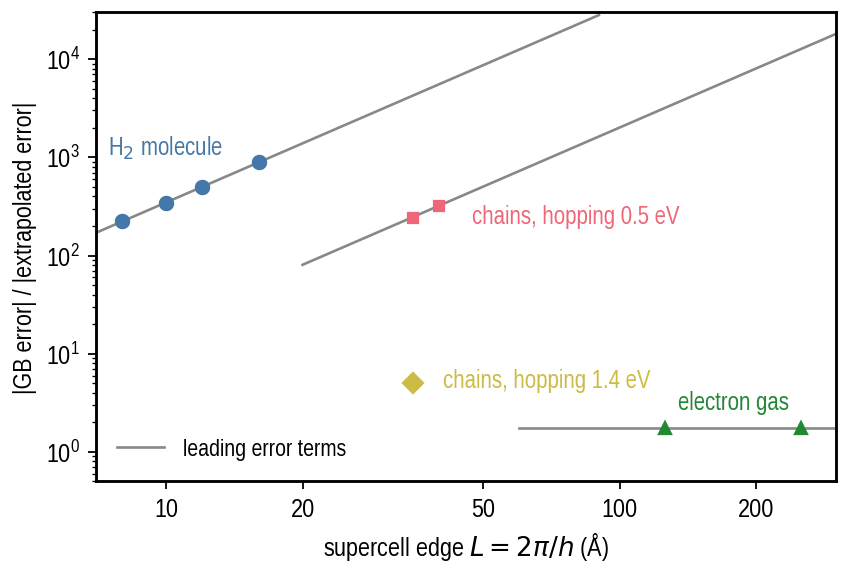

**Prediction: double the electron's mass, and the grey line through the H₂ points rises by a factor of four, while the one through the electron-gas points stays where it is.**

The vertical axis compares two ways of calculating an exchange energy in a periodic box. Both replace an integral over momentum by a sum on a mesh of spacing $h=2\pi/L$, where $L$ is the box edge. The first, Gygi–Baldereschi (GB), corrects for the singular point at zero momentum. The second combines GB energies from two meshes,

$$E_X=\frac{8E(h)-E(2h)}{7},$$

so that any error proportional to $h^3$ cancels. A high point means that the combination gains a lot.

Start with the blue points at 8 and 16 Å. Doubling the box raises the ratio by about four, so the ratio grows as $L^2$. This is the mark of an $h^3$ error divided by an $h^5$ error: for the molecule, the combination removes the first and leaves the second.

Now make the electron twice as heavy, with the nuclei still held fixed. The Bohr radius is inversely proportional to the electron mass, so the orbital shrinks to half its size, and so does the equilibrium bond length. (The blue points come from a minimal-basis Hartree–Fock orbital; its basis functions must shrink too.) The new molecule in an 8 Å box is then a half-scale copy of the old molecule in a 16 Å box. All its energies are doubled, but that factor drops out of a ratio.

So the new point at 8 Å can be read from the present figure. Find the blue point at 16 Å and carry its height straight across to 8 Å. Do the same for the others: each new point takes its height from the old H₂ line at twice its own $L$. The new point at 16 Å should land between 3000 and 4000. On these logarithmic axes, the whole line slides left by a factor of two and keeps its slope.

Behind this shift, both methods improve. At fixed $L$, the GB error should fall to a quarter and the extrapolated error to a sixteenth.

The electron gas responds differently. At fixed density, the electrons fill the same sphere of momenta whatever their mass, so its exchange energy and both errors are unchanged. Even compressing the gas would not move its line. The sharp edge of the filled sphere gives a leading error proportional to $h^2$, and the two-mesh combination multiplies such a term by

$$\frac{8-2^2}{7}=\frac47.$$

The ratio is therefore $7/4$ at any density, once the mesh is fine enough for this term to dominate. A flat line slid sideways is still the same line.

The rule also works backwards. Suppose the chains with hopping 0.5 eV stay as drawn, with their model parameters fixed. What electron mass would bring the H₂ line down almost onto theirs? Compare the H₂ point at 10 Å with the chain point at 40 Å: their heights are nearly equal. The H₂ line must move right by about a factor of four, so the molecule must grow fourfold, which takes an electron of about one quarter the normal mass.

That lighter molecule would also need a box four times as wide to keep its present ratio. For any other mass, the recipe is the same: multiply the mass by $\mu$, and read the new ratio at $L$ from the old H₂ line at $\mu L$.